## Appendix: Johnson-noise relaxation of a spin above a superconducting film

### Problem

A spin-1 sensor, modelling an NV centre, lies at $d$ = 50 nm above a laterally infinite, nonmagnetic film of thickness $a$ = 100 nm, modelling a niobium wiring layer. The sensor axis is tilted from the film normal by $\theta$, with $\sin^2\theta=2/3$. The following parameters are assumed, so the results belong to the model and not to the materials:

- Sensor: zero-field splitting $\omega_0/2\pi$ = 3 GHz and $g$ = 2, with $\gamma=g\mu_B/\hbar$.
- Film: normal conductivity $\sigma_n$ = 10⁷ S/m, mean free path $\ell$ = 3 nm, transition temperature $T_c$ = 9 K and zero-temperature penetration depth $\lambda_0$ = 100 nm.

For fields varying as $e^{-i\omega t}$, take the local two-fluid conductivity $\sigma=\sigma_1+i/(\mu_0\omega\lambda^2)$. Below $T_c$,

$$\sigma_1=\sigma_n(T/T_c)^4,\qquad \lambda^{-2}=\lambda_0^{-2}\left[1-(T/T_c)^4\right].$$

Above $T_c$, $\sigma_1=\sigma_n$ and $\lambda^{-2}=0$.

(a) Derive the relaxation time $T_1$ caused by the film's thermal currents.

(b) Evaluate it at 10 K.

(c) Evaluate it at 8.5 K, 7 K and 5 K, and separate the causes of the change.

### Solution

**Premises.** We use SI units and two-sided spectra, $S_i(\omega)=\int\langle B_i(t)B_i(0)\rangle e^{i\omega t}dt$. Displacement currents are dropped. We take $\ell\ll d,a$, $\hbar\omega_0\ll k_BT$ and $d+a\ll\delta$, where $\delta=\sqrt{2/(\mu_0\sigma_n\omega_0)}$ is the skin depth. A weak axial field splits the levels $m=\pm1$ by much more than their relaxation rates and much less than $\omega_0$; it is taken to leave the film unchanged.

**(a) Field noise.** Let the film fill $0<z<a$, with the sensor at $z=-d$. By the classical fluctuation–dissipation theorem, the source currents have the spectrum $2k_BT\sigma_1\delta_{il}\,\delta(\mathbf r-\mathbf r')$.

Resolve them into in-plane wave vectors $\mathbf k$. The field $B_z=ikA$ comes from the vector potential $A$ along $\hat{\mathbf z}\times\hat{\mathbf k}$, which is driven by the source component $j$ in that direction. Inside the film, Ampère's law gives

$$-A''+\left(k^2+\lambda^{-2}-i\mu_0\sigma_1\omega\right)A=\mu_0 j .$$

The skin-depth premise removes the imaginary term, leaving the decay constant $q=\sqrt{k^2+\lambda^{-2}}$ inside the film and $k$ outside.

A unit current sheet at the sensor would produce $A=\mu_0e^{-kd}u(z)/2k$ in the film, where $u$ is the response to an incident potential $e^{-kz}$. It obeys $u''=q^2u$. Continuity of $A$ and $A'$ requires $ku-u'=2k$ at $z=0$ and $u'=-ku$ at $z=a$. With $\eta=e^{-2qa}$,

$$u=\frac{2k}{N}\left[(q+k)e^{-qz}+(q-k)e^{-q(2a-z)}\right],\qquad N=(q+k)^2-(q-k)^2\eta .$$

The Green function is symmetric in source and observation point, so the film's currents produce at the sensor

$$B_z(\mathbf k)=\frac{i\mu_0}{2}e^{-kd}\int_0^a u\,j\,dz .$$

Adding the uncorrelated sources with the measure $d^2k/(2\pi)^2$ gives

$$S_z=\frac{\mu_0^2k_BT\sigma_1}{4\pi}\int_0^\infty k\,e^{-2kd}J(k)\,dk, \tag{1}$$

$$J=\int_0^a u^2dz=\frac{4k^2}{N^2}\left\{\frac{1-\eta}{2q}\left[(q+k)^2+(q-k)^2\eta\right]+2a(q^2-k^2)\eta\right\}.$$

In the normal state $q=k$ and $J=(1-e^{-2ka})/2k$, so the integral in (1) equals $\tfrac14[1/d-1/(d+a)]$. Factoring out this value,

$$S_z=\frac{\mu_0^2k_BT\sigma_1}{16\pi}\left(\frac1d-\frac1{d+a}\right)F,\qquad F=\frac{4d(d+a)}{a}\int_0^\infty k\,e^{-2kd}J\,dk . \tag{2}$$

The screening factor $F$ equals 1 above $T_c$, and the spectrum is independent of frequency under these premises.

On the sensor's side $\mathbf B$ is free of curl and divergence, so each Fourier component is the gradient of a potential proportional to $e^{i\mathbf k\cdot\boldsymbol\rho+kz}$, with $\boldsymbol\rho=(x,y)$. Hence $B_{x,y}=i(k_{x,y}/k)B_z$. Averaging over the direction of $\mathbf k$ gives $S_x=S_y=S_z/2$ and vanishing cross-spectra.

**Spin relaxation.** The coupling is $\hbar\gamma\,\mathbf B\cdot\mathbf s$, with dimensionless spin $\mathbf s$. For an axis tilted in the $xz$ plane, the two transverse spectra are $S_{x'}=S_x\cos^2\theta+S_z\sin^2\theta$ and $S_{y'}=S_y$. Both transverse spin components have squared matrix elements $1/2$ between $m=0$ and $m=\pm1$, and $\mathbf s$ has no element between $+1$ and $-1$. The golden rule gives each allowed transition, upward or downward, the rate

$$W=\frac{\gamma^2}{2}(S_{x'}+S_{y'})=\frac{\gamma^2}{2}S_z\left(1+\tfrac12\sin^2\theta\right).$$

The population of $m=0$ obeys $\dot p_0=-2Wp_0+W(1-p_0)=-3W(p_0-\tfrac13)$. Therefore

$$\frac1{T_1}=\frac{3\gamma^2}{2}S_z\left(1+\tfrac12\sin^2\theta\right). \tag{3}$$

**(b) Normal state.** The skin depth is $\delta$ = 2.91 µm. The ratios taken as small are $(d+a)/\delta$ = 0.052, $\ell/d$ = 0.060 and, at the lowest temperature, $\hbar\omega_0/k_BT$ = 0.029.

The product $\mu_0^2k_BT\sigma_n$ has the unit (T m/A)² · J · (Ω m)⁻¹ = T² s m, since J = A² Ω s. At 10 K, equation (2) gives

$S_z$ = (4.34 × 10⁻²⁹ T² s m) × (1.33 × 10⁷ m⁻¹) = 5.78 × 10⁻²² T² s.

With $\gamma$ = 1.76 × 10¹¹ s⁻¹ T⁻¹ and the angular factor $4/3$, equation (3) becomes

$1/T_1=2\gamma^2S_z$ = 35.8 s⁻¹, so that $T_1$ = **27.9 ms**.

**(c) Superconducting state.** Numerical integration of $F$ in (2), followed by (3), gives:

| $T$ (K) | $\sigma_1/\sigma_n$ | $\lambda$ (nm) | $F$ | $1/T_1$ (s⁻¹) | $T_1$ (s) |
|---|---|---|---|---|---|
| 10 | 1 | ∞ | 1 | 35.8 | 0.0279 |
| 8.5 | 0.796 | 221 | 0.828 | 20.0 | 0.0499 |
| 7 | 0.366 | 126 | 0.647 | 5.93 | 0.169 |
| 5 | 0.0953 | 105 | 0.576 | 0.982 | 1.02 |

As $T$ approaches $T_c$ from below, $\sigma_1\to\sigma_n$ and $F\to1$. The model's rate is thus continuous at the transition, where it equals 32.2 s⁻¹. Below it,

$$\frac{T_1(T_c)}{T_1(T)}=\left(\frac{T}{T_c}\right)^5F(T).$$

Cooling from 10 K to 5 K lengthens $T_1$ by a factor of 36.4. This is the product of 2 from the lower thermal energy, 1.74 from screening by the superfluid and 10.5 from the loss of normal carriers, which is the largest of the three factors.

The full $T_1(T)$ is compared in the figure with the result without screening ($F=1$) and with that for a film kept normal ($\sigma_1=\sigma_n$, $F=1$), all at $d$ = 50 nm and $a$ = 100 nm. The three curves coincide above $T_c$ = 9 K; below it, the loss of normal carriers steepens the normal film's $1/T$ law to $T^{-5}$. Screening lengthens $T_1$ by the further factor $1/F$, which grows quickly just below $T_c$ and levels off as $\lambda$ approaches $\lambda_0$ = 100 nm.

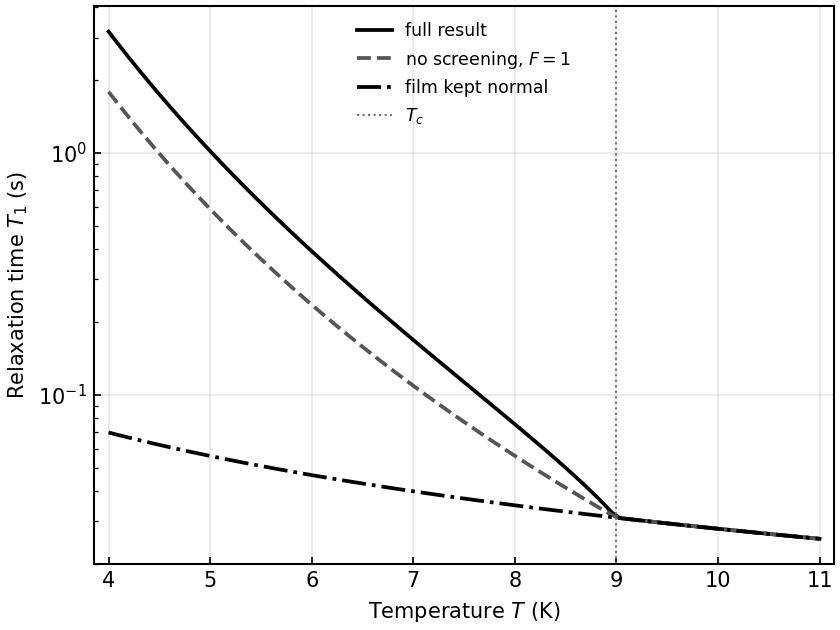

